## The Varma–Yafet singlet of the infinite-$U$ Anderson model

### Model and result

An impurity level of energy $\varepsilon_f$ has $N\ge2$ degenerate states, labelled $m=1,\dots,N$. Each hybridises with its own channel of conduction electrons:

$$H=\sum_{km}\varepsilon_k c^\dagger_{km}c_{km}+\varepsilon_f\sum_m f^\dagger_m f_m+V\sum_{km}\left(f^\dagger_m c_{km}+c^\dagger_{km}f_m\right).\tag{1}$$

The repulsion $U$ between $f$ electrons is infinite, so $H$ is projected onto states with at most one $f$ electron. The temperature is zero, and $V$ is real and independent of $k$. One-particle energies are measured from the Fermi level. An electron added there costs nothing, so states of different electron number can be compared. Each channel is a continuum with constant density of states $\rho$ for $-D<\varepsilon<D$, and the level lies below the Fermi energy, $\varepsilon_f<0$. We define

$$\Delta=\pi\rho V^2,\qquad \Gamma=\frac{N\Delta}{\pi},\qquad \delta_0=D\,e^{-|\varepsilon_f|/\Gamma}.\tag{2}$$

The filled Fermi sea with an empty impurity, $|FS\rangle$, sets the zero of energy. At $V=0$ the $N$ states $f^\dagger_m|FS\rangle$ form a multiplet of energy $\varepsilon_f$, which we call the bare magnetic state. A singlet is a state invariant under SU($N$) rotations of the label $m$, applied to $f$ and $c$ together. We write its energy as $E=\varepsilon_f-\delta$, so that $\delta$ is the binding energy relative to the bare magnetic state, and its mean $f$ occupation as $n_f$.

The Kondo limit is defined by $\delta_0\ll\Gamma$ and $\delta_0\ll D$. The result to be derived in this limit is

$$\delta\simeq D\exp\left(-\frac{\pi|\varepsilon_f|}{N\Delta}\right),\qquad 1-n_f\simeq\frac{\pi\delta}{N\Delta}.\tag{3}$$

The first route obtains (3) for a trial wave function at any $N$. The second obtains it from a self-consistent one-particle problem in the limit $N\to\infty$ at fixed $\Gamma$.

### Route 1: the variational wave function

The sea $|FS\rangle$ is a singlet, because each occupied orbital is filled for every $m$. The operator $\sum_m f^\dagger_m c_{km}$ is invariant under rotations of $m$. For each occupied $k$ the state

$$|k\rangle=\frac{1}{\sqrt N}\sum_m f^\dagger_m c_{km}|FS\rangle$$

is therefore a singlet too, made of one $f$ electron and one hole. Its $N$ terms are mutually orthogonal, so it is normalised. The Varma–Yafet trial state is

$$|\Psi\rangle=\Big[a_0+\frac{1}{\sqrt N}\sum_{\varepsilon_k<0}\sum_m a_k f^\dagger_m c_{km}\Big]|FS\rangle=a_0|FS\rangle+\sum_{\varepsilon_k<0}a_k|k\rangle.\tag{4}$$

The hybridisation changes the $f$ occupation by one, so it has no matrix elements among the $|k\rangle$. Between $|FS\rangle$ and $|k\rangle$ each of the $N$ channels contributes $V/\sqrt N$. Hence

$$\langle k|H|k'\rangle=(\varepsilon_f-\varepsilon_k)\,\delta_{kk'},\qquad \langle k|H|FS\rangle=\sqrt N\,V.$$

This matrix is real and symmetric, and the amplitudes can be taken real. We make

$$\langle\Psi|H-E|\Psi\rangle=-Ea_0^2+\sum_k(\varepsilon_f-\varepsilon_k-E)a_k^2+2\sqrt N\,Va_0\sum_k a_k$$

stationary, with $E$ as the multiplier for the normalisation. The conditions are

$$Ea_0=\sqrt N\,V\sum_k a_k,\qquad (E-\varepsilon_f+\varepsilon_k)\,a_k=\sqrt N\,Va_0.\tag{5}$$

For a solution with $\delta>0$ the second condition gives

$$a_k=-\frac{\sqrt N\,V}{\delta+|\varepsilon_k|}\,a_0,\tag{6}$$

so $a_0$ cannot vanish. Insert (6) in the first condition and replace the sum by an integral over the hole energy $x=|\varepsilon_k|$. Since $N\rho V^2=\Gamma$,

$$|\varepsilon_f|+\delta=\Gamma\int_0^D\frac{dx}{\delta+x}=\Gamma\ln\left(1+\frac D\delta\right).\tag{7}$$

As $\delta$ runs from zero to infinity, the left side increases and the right side falls monotonically from infinity to zero. There is thus one positive root for every $V\ne0$, and it gives the lowest energy in the trial space. The binding at arbitrarily small $V$ comes from the divergence of the integral at $\delta=0$, that is, from holes of arbitrarily small energy.

The probability of an empty impurity is $a_0^2$. With (6), the normalisation $a_0^2+\sum_k a_k^2=1$ gives

$$1-n_f=\left[1+\Gamma\int_0^D\frac{dx}{(\delta+x)^2}\right]^{-1}=\left[1+\frac{\Gamma D}{\delta(D+\delta)}\right]^{-1}.\tag{8}$$

Half of the integral in (8) comes from $x<\delta D/(D+2\delta)$. For $\delta\ll D$ the hole therefore lies within $\delta$ of the Fermi level with probability one half.

To take the Kondo limit, exponentiate (7):

$$\delta=\delta_0\left(1+\frac\delta D\right)e^{-\delta/\Gamma}.$$

Because $e^{-\delta/\Gamma}<1$, this implies $\delta<\delta_0/(1-\delta_0/D)$, so $\delta$ is small compared with $\Gamma$ and $D$ when $\delta_0$ is. Then $\delta\simeq\delta_0$, with a leading relative correction $\delta_0/D-\delta_0/\Gamma$. In (8) the second term in the bracket tends to $\Gamma/\delta\gg1$, and $1-n_f\simeq\delta/\Gamma$. These are the two statements of (3).

### Route 2: the slave-boson mean field

#### The one-particle problem

Represent the empty impurity by a boson $b$ and the occupied states by fermions $\tilde f_m$. The projected creation operator is then $f^\dagger_m=\tilde f^\dagger_m b$, and the physical states obey

$$b^\dagger b+\sum_m\tilde f^\dagger_m\tilde f_m=1.$$

The mean-field approximation replaces $b$ by a real number $r$ and imposes this constraint on average, through a multiplier $\lambda$:

$$H_{\rm MF}=\sum_{km}\varepsilon_kc^\dagger_{km}c_{km}+\tilde\varepsilon\sum_m\tilde f^\dagger_m\tilde f_m+rV\sum_{km}\left(\tilde f^\dagger_mc_{km}+c^\dagger_{km}\tilde f_m\right)+\lambda(r^2-1).\tag{9}$$

This describes $N$ independent resonant levels of position $\tilde\varepsilon=\varepsilon_f+\lambda$ and width parameter $\tilde\Delta=r^2\Delta$. The ground state fills the same orbitals in every channel and is a singlet. If $\mathcal E$ is the energy of one channel relative to its Fermi sea, the total energy is

$$E(r^2,\tilde\varepsilon)=N\mathcal E(\tilde\varepsilon,\tilde\Delta)+(\tilde\varepsilon-\varepsilon_f)(r^2-1).\tag{10}$$

We seek its stationary point with $r\ne0$. By the Hellmann–Feynman theorem $\partial\mathcal E/\partial\tilde\varepsilon$ is the $f$ occupation of one channel, so stationarity in $\tilde\varepsilon$ states that $n_f=1-r^2$.

To find $\mathcal E$, let $h$ be the one-particle matrix of a channel, with eigenvalues $e_i$. Filling the negative ones gives the energy $\frac12\mathrm{Tr}\,h-\frac12\sum_i|e_i|$. We subtract the same expression for a decoupled level at zero energy, whose ground-state energy is that of the sea. The traces differ by $\tilde\varepsilon$. The sums of moduli become determinants through

$$|u|-|v|=\frac1\pi\int_0^\infty d\omega\,\ln\frac{\omega^2+u^2}{\omega^2+v^2},$$

since $\prod_i(\omega^2+e_i^2)=|\det(i\omega-h)|^2$. Expanding the determinant along the impurity row and column gives

$$\det(i\omega-h)=\left[i\omega-\tilde\varepsilon-\Sigma(i\omega)\right]\prod_k(i\omega-\varepsilon_k),$$

where, for $\omega>0$,

$$\Sigma(i\omega)=\rho r^2V^2\int_{-D}^D\frac{d\varepsilon}{i\omega-\varepsilon}=-i\tilde\Delta\,s(\omega),\qquad s(\omega)=\frac2\pi\arctan\frac D\omega.$$

For the decoupled level the square bracket is $i\omega$. The product over $k$ cancels in the ratio of the two determinants, leaving

$$\mathcal E=\frac{\tilde\varepsilon}2-\frac1{2\pi}\int_0^\infty d\omega\,\ln\frac{\tilde\varepsilon^2+(\omega+\tilde\Delta s)^2}{\omega^2}.\tag{11}$$

We shall also need, for $a>0$,

$$\int_0^\infty\frac{\omega\,s(\omega)}{\omega^2+a^2}\,d\omega=\ln\left(1+\frac Da\right).\tag{12}$$

Both sides of (12) vanish at $D=0$, and both have the derivative $1/(D+a)$ with respect to $D$.

#### The limit of large $N$

At fixed $\Gamma$ the width $\tilde\Delta=\pi r^2\Gamma/N$ is of order $1/N$. Take $\tilde\varepsilon>0$ and expand (11) in $\tilde\Delta$. The term of order zero vanishes, because a decoupled level above the Fermi energy is empty. By (12) the first-order term is $-(\tilde\Delta/\pi)\ln(1+D/\tilde\varepsilon)$. The second-order term contributes $N\tilde\Delta^2\propto1/N$ to (10) and drops out in the limit. Thus

$$E=-r^2\Gamma\ln\left(1+\frac D{\tilde\varepsilon}\right)+(\tilde\varepsilon-\varepsilon_f)(r^2-1).\tag{13}$$

Stationarity in $r^2$ and in $\tilde\varepsilon$ requires

$$|\varepsilon_f|+\tilde\varepsilon=\Gamma\ln\left(1+\frac D{\tilde\varepsilon}\right),\qquad r^2\left[1+\frac{\Gamma D}{\tilde\varepsilon(D+\tilde\varepsilon)}\right]=1.\tag{14}$$

The first condition makes the coefficient of $r^2$ in (13) vanish, so $E=\varepsilon_f-\tilde\varepsilon$. The binding energy is therefore the height of the resonant level above the Fermi energy, $\delta=\tilde\varepsilon$. With $r^2=1-n_f$, the two conditions (14) coincide with (7) and (8). In the Kondo limit they reduce to $|\varepsilon_f|=\Gamma\ln(D/\delta)$ and $r^2=\delta/\Gamma$, which is (3).

At this solution the expansion parameter is $\tilde\Delta/\tilde\varepsilon=(\pi/N)\,n_f\,(1+\delta/D)$. It vanishes as $N\to\infty$, as the expansion required.

#### Finite $N$

To keep $N$ finite, write $\tilde\varepsilon=\Omega\cos\theta$ and $\tilde\Delta=\Omega\sin\theta$, with $0<\theta<\pi$, and take $\Omega\ll D$. The integral for $\partial\mathcal E/\partial\tilde\varepsilon$ converges on the scale $\Omega$, where $s\simeq1$:

$$\frac{\partial\mathcal E}{\partial\tilde\varepsilon}\simeq\frac12-\frac1\pi\int_0^\infty\frac{\tilde\varepsilon\,d\omega}{\tilde\varepsilon^2+(\omega+\tilde\Delta)^2}=\frac\theta\pi.$$

The other derivative is

$$\frac{\partial\mathcal E}{\partial\tilde\Delta}=-\frac1\pi\int_0^\infty\frac{s\,(\omega+\tilde\Delta s)\,d\omega}{\tilde\varepsilon^2+(\omega+\tilde\Delta s)^2}\simeq-\frac1\pi\ln\frac D\Omega.$$

For the last step, subtract from the integral the left side of (12) with $a=\Omega$. The difference converges on the scale $\Omega$, so $s$ may be set to one in it. Its antiderivative is then $\frac12\ln\{[\tilde\varepsilon^2+(\omega+\tilde\Delta)^2]/(\omega^2+\Omega^2)\}$, which vanishes at both limits. Integrating the two derivatives from $\mathcal E=0$ at $\Omega=0$ gives

$$\mathcal E\simeq\frac1\pi\left[\tilde\varepsilon\,\theta-\tilde\Delta\ln\frac D\Omega-\tilde\Delta\right].$$

The stationarity conditions of (10), and the binding energy found by inserting them in (10), are now

$$\frac{N\theta}\pi=1-r^2,\qquad |\varepsilon_f|+\tilde\varepsilon=\Gamma\ln\frac D\Omega,\qquad \delta_{\rm MF}=(\Gamma+\tilde\varepsilon)\,r^2.\tag{15}$$

The first relation gives $\theta\le\pi/N\le\pi/2$, so $\tilde\varepsilon\ge0$. The second gives $\Omega=\delta_0e^{-\tilde\varepsilon/\Gamma}\le\delta_0$, and hence $r^2=\Omega\sin\theta/\Delta\le\delta_0/\Gamma$. In the Kondo limit, therefore, $r^2\ll1$, $\theta\simeq\pi/N$ and $\Omega\simeq\delta_0$, so that

$$\delta_{\rm MF}\simeq C_N\,\delta_0,\qquad 1-n_f\simeq\frac{\pi\delta_{\rm MF}}{N\Delta},\qquad C_N=\frac N\pi\sin\frac\pi N.\tag{16}$$

The exponent and the relation between occupation and binding energy are those of (3) at every $N$. The prefactor $C_N$ is $2/\pi$ for a doublet and tends to one as $N\to\infty$.

### The exponent is the Kondo exponent

Consider band states within $\Lambda_0\ll|\varepsilon_f|$ of the Fermi level and a singly occupied impurity, and let $X_{mm'}=|m\rangle\langle m'|$ act on its $N$ states. The empty impurity is an intermediate state of excitation energy $|\varepsilon_f|$. Eliminating it to second order in $V$ gives, apart from a constant,

$$H_{\rm ex}=J\sum_{kk'mm'}X_{mm'}\,c^\dagger_{km'}c_{k'm},\qquad J=\frac{V^2}{|\varepsilon_f|}.\tag{17}$$

Now lower the cutoff $\Lambda$ by $|d\Lambda|$ and treat the removed shells to second order in $J$. With an intermediate electron in the upper shell, the labels of electron and impurity are exchanged twice. This is potential scattering and leaves $J$ unchanged. With an intermediate hole in the lower shell, the label of the hole is free, and $\sum_mX_{nm}X_{mm'}=NX_{nm'}$. The sign from reordering the conduction operators cancels that of the energy denominator $-\Lambda$, so $J$ grows by $N\rho J^2|d\Lambda|/\Lambda$. For $g=\rho J$,

$$\frac{dg}{d\ln\Lambda}=-Ng^2,\qquad g(\Lambda)=\frac{g_0}{1+Ng_0\ln(\Lambda/\Lambda_0)},\qquad g_0=\frac{\Delta}{\pi|\varepsilon_f|}.$$

The Kondo scale of this one-loop equation is the cutoff at which $g$ diverges:

$$\Lambda_K=\Lambda_0\,e^{-1/(Ng_0)}=\Lambda_0\exp\left(-\frac{\pi|\varepsilon_f|}{N\Delta}\right).\tag{18}$$

Its exponent is that of (3). A correction of relative order $V^2$ to $J$ adds a term independent of $V$ to $1/(Ng_0)$, so this comparison leaves the prefactor undetermined.

### Binding relative to a hybridised magnetic state

The magnetic state also gains energy from $V$, since its $f$ electron can move to an empty band state $q$. Take a trial state that combines $f^\dagger_m|FS\rangle$ with the states $c^\dagger_{qm}|FS\rangle$. The coupling is $V$, without the factor $\sqrt N$, because $m$ is fixed. The elimination that led from (5) to (7) now gives an energy $\varepsilon_f-\eta$, with

$$\eta=\frac\Delta\pi\ln\left(1+\frac D{|\varepsilon_f|+\eta}\right).\tag{19}$$

Since $\eta<(\Gamma/N)\ln(1+D/|\varepsilon_f|)$, this shift vanishes as $N\to\infty$ at fixed $\Gamma$. At fixed $N$ and small $\Delta$, however, $\eta$ is proportional to $\Delta$ while $\delta$ is exponentially small, so this magnetic trial state lies below (4).

To give the singlet the same process, add to (4) the states $N^{-1/2}\sum_mc^\dagger_{qm}c_{km}|FS\rangle$. Each has energy $\varepsilon_q-\varepsilon_k$ and couples to $|k\rangle$ with matrix element $V$. Eliminating their amplitudes lowers the energy of $|k\rangle$ by $(\Delta/\pi)\ln[1+D/(|\varepsilon_k|-E)]$. With $E=\varepsilon_f-\eta-\delta'$ and $u=\delta'+|\varepsilon_k|$, equation (7) becomes

$$|\varepsilon_f|+\eta+\delta'=\Gamma\int_{\delta'}^{D+\delta'}\frac{du}{A(u)},\qquad A(u)=u+\eta-\frac\Delta\pi\ln\left(1+\frac D{|\varepsilon_f|+\eta+u}\right).\tag{20}$$

By (19), $A(0)=0$, and the slope of $A$ lies between $1$ and $1+\Delta/(\pi|\varepsilon_f|)$. The integral again diverges logarithmically as $\delta'\to0$ and falls monotonically to zero, so there is one positive root. The enlarged singlet lies below the hybridised magnetic state by $\delta'$.

The same bounds on the slope put $\ln(1+D/\delta')$ between $(|\varepsilon_f|+\eta+\delta')/\Gamma$ and $1+\Delta/(\pi|\varepsilon_f|)$ times that value. It therefore differs from $|\varepsilon_f|/\Gamma$ by a term that stays finite as $\Delta\to0$. The added states change the prefactor of the binding energy and preserve its exponent.

### A cerium doublet

As a model of a Ce impurity in LaAl$_2$, assume that a single crystal-field doublet takes part, so that the assumed degeneracy is $N$ = 2. Assume also the round parameters $D$ = 3 eV, $|\varepsilon_f|$ = 1.5 eV and $\Delta$ = 0.25 eV. The following numbers are properties of this model. They start from $\Gamma$ = 0.159 eV and the exponent $|\varepsilon_f|/\Gamma$ = 9.42.

| Calculation | Binding energy (meV) | $1-n_f$ |
|---|---|---|
| Route 1, equations (7) and (8) | 0.2418 | 0.001517 |
| Kondo limit, equation (3) | 0.2421 | 0.001521 |
| Route 2 at $N=2$, equation (15) | 0.1541 | 9.684 × 10⁻⁴ |

The first two rows agree within one percent, and the first corresponds to $\delta/k_B$ = 2.81 K. The binding energy in the third row is 0.637 times that in the second, which is the factor $2/\pi$ of (16).

The binding energies of the two routes fall along parallel lines on a logarithmic scale as the level is made deeper at fixed $N$ = 2, $D$ = 3 eV and $\Delta$ = 0.25 eV: they share the exponent of (3) and differ by the factor $2/\pi$. For a shallow level both lie well below $\delta_0$, which reaches $\Gamma$ at $|\varepsilon_f|$ = 0.47 eV. The cerium model, at 1.5 eV, is far inside the Kondo limit.

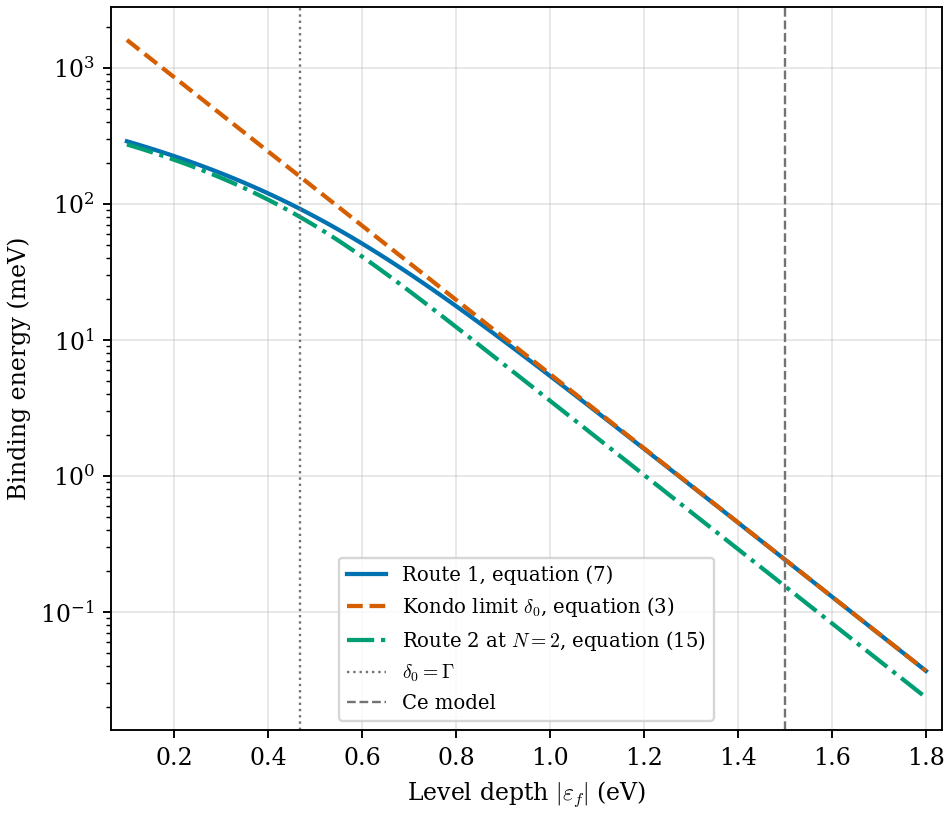

Equation (19) gives $\eta$ = 84.5 meV, or 350 times $\delta$. When both states are allowed this gain, (20) puts the singlet below the doublet by $\delta'$ = 0.105 meV, or 0.44 times $\delta$.

### What each route assumes

**Common premises.** Both routes start from (1) with infinite $U$, zero temperature, $N$ degenerate states, a flat band and constant $V$. Both measure $\delta$ from the bare magnetic state. Both use $\delta_0\ll\Gamma$ and $\delta_0\ll D$ to pass from (7) and (8), or from (14), to (3).

**Route 1** restricts the space of states to at most one hole and no electron above the Fermi level. Every component of (4) obeys the restriction to at most one $f$ electron, and (7) and (8) need no condition on $N$ or on the size of $V$. By the Rayleigh–Ritz principle, $\varepsilon_f-\delta$ is an upper bound on the ground-state energy. The coupling kept is $\sqrt N\,V$, and the coupling out of the trial space is $V$. At finite $N$ the latter produces the changes found in (19) and (20). A difference of two upper bounds is not itself a bound, so $\delta'$ is the separation of two trial energies.

**Route 2** places no limit on the number of particle–hole pairs. It assumes instead that the boson can be replaced by a number and that the constraint can be imposed on average. The channels of (9) are independent, so for $N=2$ both fermion states are occupied with probability $(n_f/2)^2$, which tends to $1/4$ in the Kondo limit. The mean-field state thus has components outside the physical space, and the Rayleigh–Ritz principle does not apply to its energy. Agreement with (7) and (8) uses the further premise $N\to\infty$ at fixed $\Gamma$. At finite $N$ the route uses $\Omega\ll D$ and gives the prefactor $C_N$.

**The shared occupation law.** In each route the energy is stationary in the parameters that were varied. Its total derivative with respect to $\varepsilon_f$ therefore equals the explicit one, $dE/d\varepsilon_f=n_f$, and

$$1-n_f=\frac{d\delta}{d\varepsilon_f}.$$

Any binding energy of the form $Ce^{\varepsilon_f/\Gamma}$, with $C$ independent of $\varepsilon_f$, then gives $1-n_f=\delta/\Gamma=\pi\delta/(N\Delta)$. The second statement of (3) follows from the exponent of the first, and it holds in both routes although their prefactors differ at finite $N$.